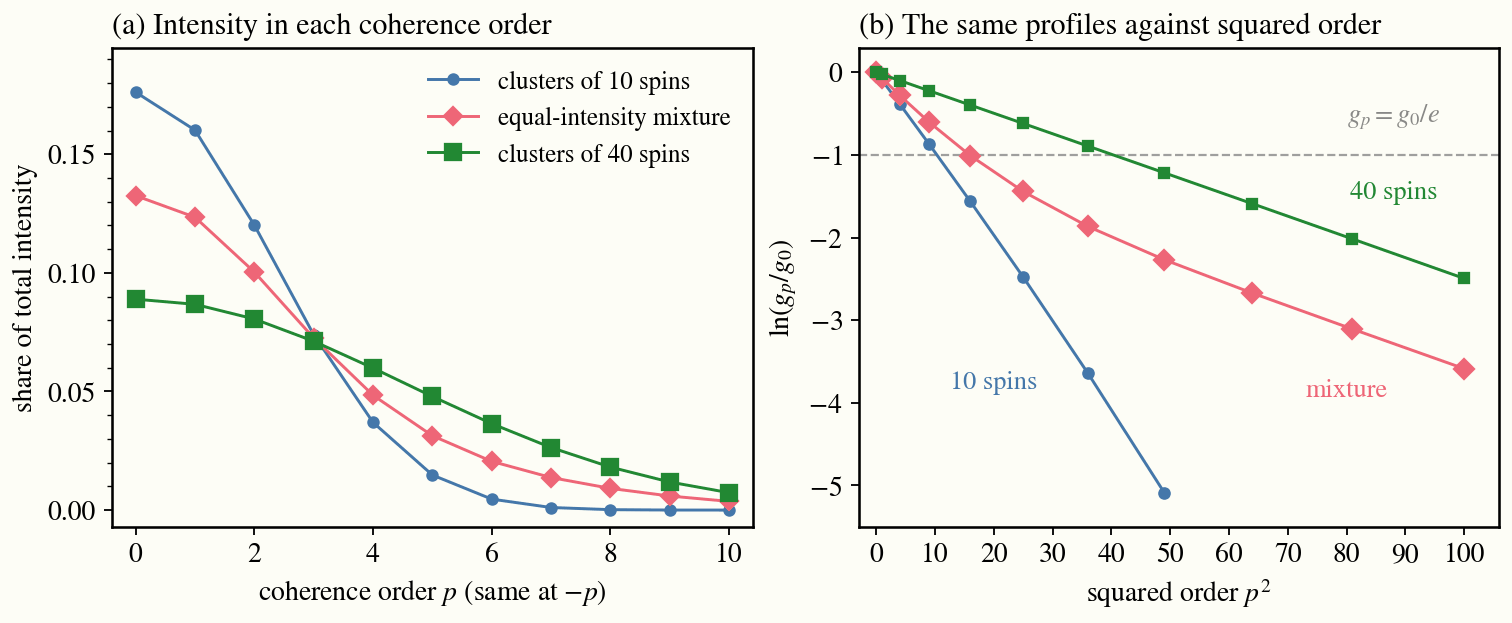

The profiles are calculated for multiple-quantum NMR of spin-1/2 clusters, with equal mean intensity in every operator element, so each cluster size gives a binomial distribution over the order $p$. Half the total intensity of the mixture comes from each size. Half the green value divided by the salmon value in (a) is therefore a quantity that isn't drawn: the fraction $f_{40}$ of the signal at order $p$ that comes from the 40-spin clusters.

| $p$ | green (±0.002) | salmon (±0.002) | $f_{40}$ |
|---:|---:|---:|---:|
| 0 | 0.089 | 0.133 | 0.3 |
| 2 | 0.081 | 0.100 | 0.4 |
| 4 | 0.060 | 0.048 | 0.6 |
| 6 | 0.036 | 0.021 | 0.9 |

The order at which both sizes contribute almost equally needs no division: it is where the three curves meet.

Now follow the salmon curve in (b) to the dashed line. For a single large cluster of $N$ spins, $g_p/g_0\simeq e^{-p^2/N}$, where $g_p$ is the intensity at order $p$, so the crossing gives the apparent size directly on the horizontal axis. The mixture crosses almost on its $p=4$ marker, much nearer to the small size than to the large one. Yet the table assigns most of the signal at that order to the large clusters. The low estimate comes from the reference $g_0$, about two thirds of which belongs to the small clusters.

That reference also weighs on the last point. At $p=10$ the signal is almost entirely from large clusters, but the ratio to the centre still gives only $100/3.6\approx28$ spins.

A local slope removes $g_0$. Divide 36 by the salmon drop between $p^2=64$ and $p^2=100$, then do the same for green. The two results agree within reading error, and both return the size of the large clusters.